Van der Waals power laws of metallic sheets and wires from coupled plasmons

1. Premises and conventions

I want the interaction energy of two identical parallel metallic sheets, and of two identical parallel metallic wires, as a function of their separation D. I work in Gaussian units and write −e for the electron charge. My premises are these.

(i) Each body is a uniform continuous fluid of electrons of mass m on a rigid neutralising background, and the electrons stay on their own body. A sheet has zero thickness and n electrons per unit area, which move in its plane. A wire is a thin-walled tube of radius b with n₁ electrons per unit length, which move along the axis with a displacement that is the same all round the circumference. D is the distance between the planes or between the axes, and D > 2b for the wires.

(ii) Displacements are small, so the energy is quadratic in them. No force but the electric one acts on the fluid: there is no pressure, no friction and no spring tying an electron to a site. The absence of the spring is what I mean by a metal.

(iii) The bodies are in vacuum, and their charges interact through the instantaneous Coulomb potential.

(iv) The temperature is zero. The interaction energy E is the ground-state energy at separation D minus that at infinite separation.

Sections 2 to 5 use all four premises. In section 6 I add a spring to obtain the pair sum from the same model, and in section 7 I lift (iii) for the sheets.

2. Coupled modes and their zero-point energy

I treat both geometries together. Let ν be the dimension of a body, N its electron density and S its size: ν = 2, N = n and S = A for a sheet of area A, and ν = 1, N = n₁ and S = L for a wire of length L. With X the position along the body and periodic boundary conditions, I expand the displacement of fluid j = 1, 2 as

uⱼ(X) = S^(−1/2) Σ_q uⱼ(q) exp(iq·X).

By continuity the electron density changes by −N∇·uⱼ, so the charge density is ρⱼ = eN∇·uⱼ. A displacement perpendicular to the wave vector produces no charge and hence no energy that depends on D. From here on uⱼ is the Fourier component along the wave vector and q is the magnitude of that vector, so the charge amplitude is ieNquⱼ.

Let v(q) be the potential that a charge wave of unit amplitude produces on its own body, and w(q) the potential it produces on the other body, averaged round the circumference in the case of a wire. The kinetic energy plus the Coulomb energy is

H = ½ Σ_q { mN (|∂u₁/∂t|² + |∂u₂/∂t|²) + e²N²q² [v (|u₁|² + |u₂|²) + 2w Re(u₁* u₂)] }.   (1)

The combinations u± = (u₁ ± u₂)/√2 leave the kinetic term diagonal and turn the square bracket into (v + w)|u₊|² + (v − w)|u₋|². They are therefore the normal modes, the coupled plasmons, with frequencies

ω±² = Ω² (1 ± y),   Ω² = Ne²q²v/m,   y = w/v.   (2)

Ω(q) is the plasmon frequency of one body alone, and y(q) measures the coupling. The Coulomb energy of a nonzero charge distribution is positive, so v − w > 0. The kernels found below are positive, and thus 0 < y < 1.

Because the displacement is real, the amplitudes at opposite wave vectors are not independent. Each such pair holds two real oscillators of each sign, which is one oscillator per wave vector and sign, with ground-state energy ħω±/2. At infinite separation w vanishes and both frequencies equal Ω. I subtract this reference mode by mode and replace the sum by S∫d^νq/(2π)^ν:

E/S = (ħ/2) ∫ d^νq/(2π)^ν Ω(q) f(y(q)),   f(y) = √(1 + y) + √(1 − y) − 2.   (3)

3. Properties of f

In the binomial series of the two roots the odd powers cancel, leaving

f(y) = −Σ_{k≥1} aₖ y^(2k),   aₖ = 2 (4k − 3)!!/[4^k (2k)!],   (4)

with a₁ = 1/4 and a₂ = 5/64. Every aₖ is positive, and letting y tend to 1 shows that they add up to 2 − √2. Since y^(2k) ≤ y⁴ for k ≥ 2, I obtain for 0 ≤ y ≤ 1

y²/4 ≤ −f(y) ≤ y²/4 + (7/4 − √2) y⁴ ≤ (2 − √2) y².   (5)

So E is negative. Moreover −f increases with y, while Ω does not depend on D. If y falls with D at every q, as it will in both geometries, E rises towards zero with increasing D and the force is attractive.

4. Two sheets

A charge wave ρ exp(iq·X) in the plane z = 0 has a potential that obeys Laplace's equation on either side and decays away from the plane, so its amplitude is φ₀ exp(−q|z|). Gauss's law fixes the jump of the normal field: 2qφ₀ = 4πρ. Hence v = 2π/q and w = (2π/q) exp(−qD), and (2) gives

Ω² = gq,   g = 2πne²/m,   y = exp(−qD).   (6)

The plasmon frequency goes to zero as √q. I insert (6) in (3), use d²q = 2πq dq and substitute x = qD:

E/A = (ħ√g/4π) ∫₀^∞ q^(3/2) f(exp(−qD)) dq = −(J/4π) ħ√g D^(−5/2),   (7)

where J = −∫₀^∞ x^(3/2) f(exp(−x)) dx is a pure number. By (5) its integrand is at most (2 − √2) x^(3/2) exp(−2x), so the integral converges without a cutoff. The exponent 5/2 is the sum of 2, from the number of modes per unit area with q of order 1/D, and 1/2, from their frequency.

All terms of (4) have the same sign, so I may integrate term by term. With ∫₀^∞ x^(3/2) exp(−2kx) dx = Γ(5/2)(2k)^(−5/2) and Γ(5/2) = 3√π/4,

J = (3√π/4) Σ_{k≥1} aₖ (2k)^(−5/2) = 0.06298.   (8)

The range x < 5 supplies 99.9 percent of J, so the energy is carried by wave numbers of order 1/D. Restoring g in (7) gives the result for two metallic sheets:

E/A = −C ħe √(n/m) D^(−5/2),   C = J/√(8π) = 0.0126.   (9)

Under premises (i) to (iv) this holds at every D. The force per unit area is P = −∂(E/A)/∂D = (5/2)(E/A)/D, which is negative, meaning attraction, and varies as D^(−7/2).

5. Two wires

Let z now run along the wires, and let I₀ and K₀ be the modified Bessel functions. A line charge of unit amplitude varying as exp(iqz) produces at distance R the potential amplitude

∫ cos(qz) dz/√(R² + z²) = 2K₀(qR),

the integral running over the whole line. A tube is a ring of such lines. By Graf's addition theorem, the mean of K₀ over a circle of radius b whose centre lies at distance R ≥ b from the point of observation is I₀(qb)K₀(qR). The potential of a tube at distance R ≥ b from its axis is therefore 2I₀(qb)K₀(qR). Setting R = b gives v. The second tube lies outside the first because D > 2b, and averaging round it with the same theorem gives w:

v = 2I₀(qb)K₀(qb),   w = 2I₀(qb)²K₀(qD).

With the velocity s = √(2n₁e²/m), equation (2) becomes

Ω = sq √[I₀(qb)K₀(qb)],   y = I₀(qb)K₀(qD)/K₀(qb).   (10)

The two directions of propagation contribute equally to (3). With x = qD and ε = b/D,

E/L = −ħsW/(2πD²),   W = −∫₀^∞ x √[I₀(εx)K₀(εx)] f(y) dx,   (11)

where y = I₀(εx)K₀(x)/K₀(εx). Unlike J, the number W still depends on D, through ε. I now add the premise that ℓ = ln(D/b) is large, and split the integral at x = √ε and x = 1/√ε.

Below √ε I use |f| ≤ 2 − √2, which bounds that part of W by a term of order ε√ℓ. Above 1/√ε, the bound (5) and the large-argument forms of the Bessel functions make the integrand fall as exp[−2(1 − 2ε)x], apart from powers. Both outer parts thus vanish faster than any power of 1/ℓ.

In the middle range εx is at most √ε, so the small-argument forms apply:

I₀(εx) = 1 + O(ε),   K₀(εx) = ℓ − ln(x/2) − γ + O(εℓ),

with γ Euler's constant. Here K₀(εx) exceeds ℓ/2, so y is at most of order K₀(x)/ℓ. Since ∫₀^∞ xK₀(x)⁴ dx converges, (5) shows that replacing f by −y²/4 changes W by a relative amount of order 1/ℓ². Therefore

W = ¼ ∫ x K₀(x)² [ℓ − ln(x/2) − γ]^(−3/2) dx × [1 + O(1/ℓ²)],   (12)

with the integral taken over the middle range.

To expand the logarithm I need moments of K₀². They follow from the standard Mellin transform, valid for p > 0,

M(p) = ∫₀^∞ x^(p−1) K₀(x)² dx = 2^(p−3) Γ(p/2)⁴/Γ(p).   (13)

It gives M(2) = 1/2 for the total weight xK₀². The mean of ln x under this weight is the logarithmic derivative of M at p = 2. In terms of the digamma function, with ψ(1) = −γ and ψ(2) = 1 − γ, that mean is

ln 2 + 2ψ(1) − ψ(2) = ln 2 − γ − 1.

The quantity δ(x) = ln(x/2) + γ + 1 consequently has zero mean. I write the bracket in (12) as Λ − δ, with Λ = ℓ + 1, and expand:

(Λ − δ)^(−3/2) = Λ^(−3/2) [1 + 3δ/(2Λ) + O(δ²/Λ²)].

The remainder has this bound throughout the middle range because Λ − δ > ℓ/2 there. I can now extend the integral of each term to all positive x, which again adds parts that vanish faster than any power of 1/ℓ. The term linear in δ integrates to zero, and the mean of δ² is finite, so W = (1/8) Λ^(−3/2) [1 + O(1/Λ²)]. Inserting this in (11) gives the result for two metallic wires:

E/L = −[ħe √(2n₁/m)/(16π)] D^(−2) [ln(D/b) + 1]^(−3/2) × [1 + O(1/ℓ²)].   (14)

To leading order in 1/ℓ, the energy per unit length is proportional to −D^(−2) [ln(D/b)]^(−3/2). One factor 1/D counts the modes per unit length, and the other comes from their frequency. The power of the logarithm combines ℓ^(1/2) from the frequency with ℓ^(−2) from the square of the coupling.

6. Bound electrons and the pair sum

To find what separates (9) and (14) from pair summation, I tie each electron to its site with a spring of frequency ω₀ and keep the other premises. This adds ½mNω₀²(|u₁|² + |u₂|²) to each term of (1), so that

ω±² = ω₀² + Ω² ± Ω²y.

Equation (3) then holds with Ω replaced by Ω′ = √(ω₀² + Ω²) and y replaced by y′ = Ω²y/Ω′². At fixed x = qD the frequency Ω tends to zero as D grows, so Ω′ tends to ω₀ and y′ to zero. The leading term of (4) gives

Ω′ f(y′) → −(Ω²y)²/(4ω₀³).   (15)

By (5), the magnitude of the left side is at most (2 − √2)(Ω²y)²/ω₀³. This bound is integrable, which lets me take the limit under the integral. I abbreviate B = ħe⁴/(m²ω₀³).

For sheets Ω²y = gq exp(−qD). With ∫₀^∞ x³ exp(−2x) dx = 3/8, the energy at large D is

E/A = −[ħg²/(16πω₀³D⁴)] × 3/8 = −(3π/32) Bn²/D⁴.   (16)

For wires Ω²y tends to s²q²K₀(qD). Equation (13) gives M(5) = 27π²/512, so at large D

E/L = −ħs⁴M(5)/(8πω₀³D⁵) = −(27π/2¹⁰) Bn₁²/D⁵.   (17)

Next I compute the same two energies by adding pairs. Two oscillators a distance R apart have the dipole coupling e²u₁·T·u₂, where u₁ and u₂ are now their displacements. The tensor T equals 1/R³ times the unit tensor minus three times the projector on the line joining them, restricted to the allowed directions of motion. Each eigenvalue τ of T couples one pair of coordinates and splits their squared frequencies into ω₀² ± e²τ/m. The zero-point energy changes by (ħω₀/2) f(e²τ/(mω₀²)), and at large R the pair potential is

U = −(B/8) Σ τ².   (18)

Let h be the offset of the two oscillators along the bodies, so that R² = h² + D². Motion along the offset has τ = (1 − 3h²/R²)/R³ = (3D²/R² − 2)/R³. In a sheet there is also motion across the offset, with τ = 1/R³. In both geometries U is 1/R⁶ times a function of direction, so integrating it over a body of dimension ν gives the power D^(ν−6).

For sheets I use 2πh dh = π d(R²) and integrate R² from D² to infinity:

π ∫ (5/R⁶ − 12D²/R⁸ + 9D⁴/R¹⁰) d(R²) = π (5/2 − 4 + 9/4)/D⁴ = 3π/(4D⁴).

Multiplication by −Bn²/8 reproduces (16). For wires I integrate h over the whole line:

∫ (4/R⁶ − 12D²/R⁸ + 9D⁴/R¹⁰) dh = π (4 × 3/8 − 12 × 5/16 + 9 × 35/128)/D⁵ = 27π/(128D⁵).

Multiplication by −Bn₁²/8 reproduces (17). For bound electrons at large separation, the mode sum and the pair sum thus agree in coefficient as well as in the powers D^(−4) and D^(−5).

The step that led to (15) required Ω to be small compared with ω₀ at q of order 1/D. With ω₀ = 0 no separation meets that condition. The denominator ω₀³ is then replaced by Ω³, which is set by the Coulomb interaction within each body and vanishes at long wavelength. For sheets Ω³ at q = 1/D varies as D^(−3/2), and dividing by it turns D^(−4) into D^(−5/2). For wires it varies as D^(−3)ℓ^(3/2), which turns D^(−5) into D^(−2)ℓ^(−3/2). The anomalous powers are therefore a consequence of the gapless plasmon.

7. The sheets with a finite speed of light

To measure the effect of premise (iii) in the illustration, I compute the energy of the same metallic sheets with the speed of light c kept finite. For two identical planar reflectors in vacuum at zero temperature, the Lifshitz formula reads

E/A = (ħ/4π²) ∫₀^∞ dξ ∫₀^∞ q dq Σ ln[1 − r² exp(−2κD)].   (19)

Here ξ is the imaginary frequency, corresponding to a time dependence exp(ξt), and κ = √(q² + ξ²/c²). The sum runs over the transverse electric (TE) and transverse magnetic (TM) polarisations, with reflection amplitudes r.

By premise (ii) the sheet conductivity is σ = ne²/(mξ) = g/(2πξ). In the Lorenz gauge a sheet current j and charge ρ produce, on the sheet, the vector potential 2πj/(cκ) and the scalar potential 2πρ/κ. I write the resulting tangential electric field as −Zj. A current across the wave vector carries no charge and gives Z = 2πξ/(c²κ), the TE case. A current along it carries ρ = −iqj/ξ, which adds 2πq²/(ξκ) and gives Z = 2πκ/ξ, the TM case.

The current responds to the incident field plus its own field, so j = σ(E_in − Zj), and r = −Zj/E_in = −σZ/(1 + σZ). I introduce

Ω_D = √(g/D),   β = Ω_D D/c,   η = ξ/Ω_D,

and now let x stand for κD. Then r_TM = −x/(x + η²) and r_TE = −β²/(x + β²). At fixed ξ I have q dq = κ dκ, and the condition κ ≥ ξ/c becomes η ≤ x/β. Equation (19) turns into

E/A = −ħΩ_D J_c/(4πD²),
J_c = −(1/π) ∫₀^∞ x dx ∫₀^(x/β) dη Σ ln[1 − r² exp(−2x)].   (20)

This is (7) with J replaced by J_c, a function of β alone.

The TE integrand does not depend on η, and since r_TE² < β⁴/x² its contribution vanishes as β tends to zero. The argument of the TM logarithm factorises as (η² + α₊²)(η² + α₋²)/(η² + x)², with α±² = x[1 ± exp(−x)]. Each factor is integrated with

∫₀^Y ln(η² + α²) dη = Y ln(Y² + α²) − 2Y + 2α arctan(Y/α),

at Y = x/β, which leaves a single integral over x. As β tends to zero, Y grows without bound and the TM integral over η tends to π(α₊ + α₋ − 2√x) = π√x f(exp(−x)). Hence J_c tends to J. This rederives (9) and identifies premise (iii) as the limit of small β.

8. Numerical illustration

I take two aluminium films of thickness d = 2 nm at D = 50 nm, measured between their midplanes. I represent each film by a model metal sheet at its midplane, obeying (i) and (ii), with an assumed conduction-electron density n₃ = 2 × 10²³ cm⁻³ and an assumed ratio m/mₑ = 1 to the free-electron mass. The numbers that follow belong to this model and are not measured properties of aluminium.

The areal density is n = n₃d = 4.00 × 10¹⁶ cm⁻², and the plasmon energy of one sheet at q = 1/D is ħΩ_D = 2.35 eV. Equation (9) gives, converted to SI units,

E/A = −7.54 × 10⁻⁷ J/m²,   P = −37.7 Pa.

For comparison I bind the same electrons with an assumed oscillator energy ħω₀ = 10 eV. The pair sum (16) is then −1.45 × 10⁻⁸ J/m². The ratio of (9) to (16) is (32J/3)(ω₀/Ω_D)³ = 51.9, and it grows as D^(3/2). Doubling the separation divides the metallic energy by 2^(5/2) = 5.66 and the pair sum by 16.

Finally, the retardation parameter of the metallic films is β = 0.595. Quadrature of (20) at this value gives J_c/J = 1.08. The model films thus have an interaction energy of −8.13 × 10⁻⁷ J/m² with the finite speed of light, against −7.54 × 10⁻⁷ J/m² from the D^(−5/2) law.

The plot below shows −E/A against D on logarithmic axes for the metallic law (9), the result (20) with finite c and the pair sum (16), with n = 4.00 × 10¹⁶ cm⁻², m/mₑ = 1 and, for the bound electrons, ħω₀ = 10 eV held fixed. The metallic energy falls as D^(−5/2) and the pair sum as D^(−4), so their ratio grows steadily with separation. The curve with finite c stays close to (9) up to about D = c²/g = 141 nm, where β = 1, and drops below it at much larger separations.

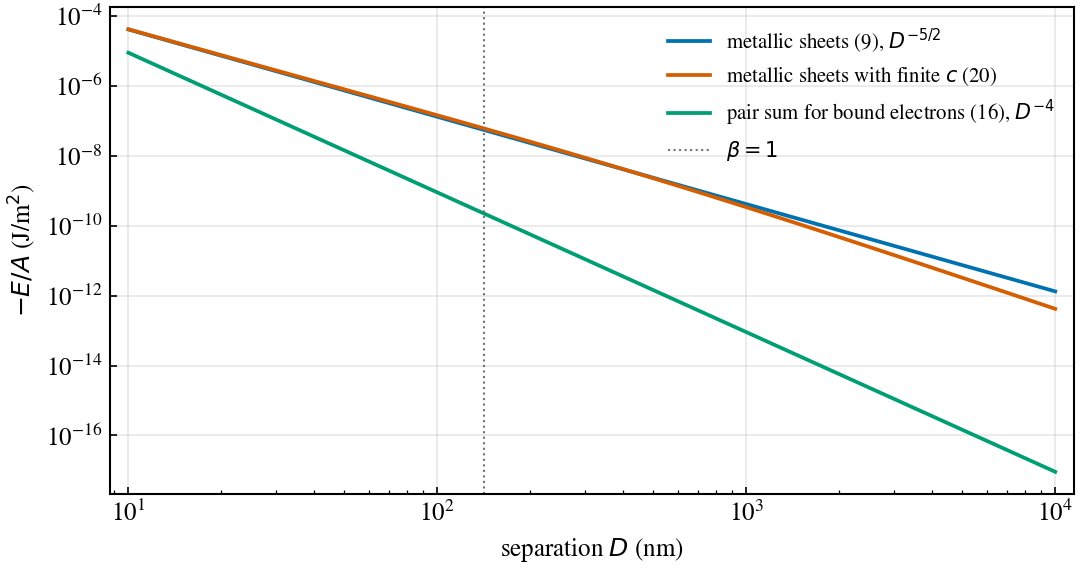

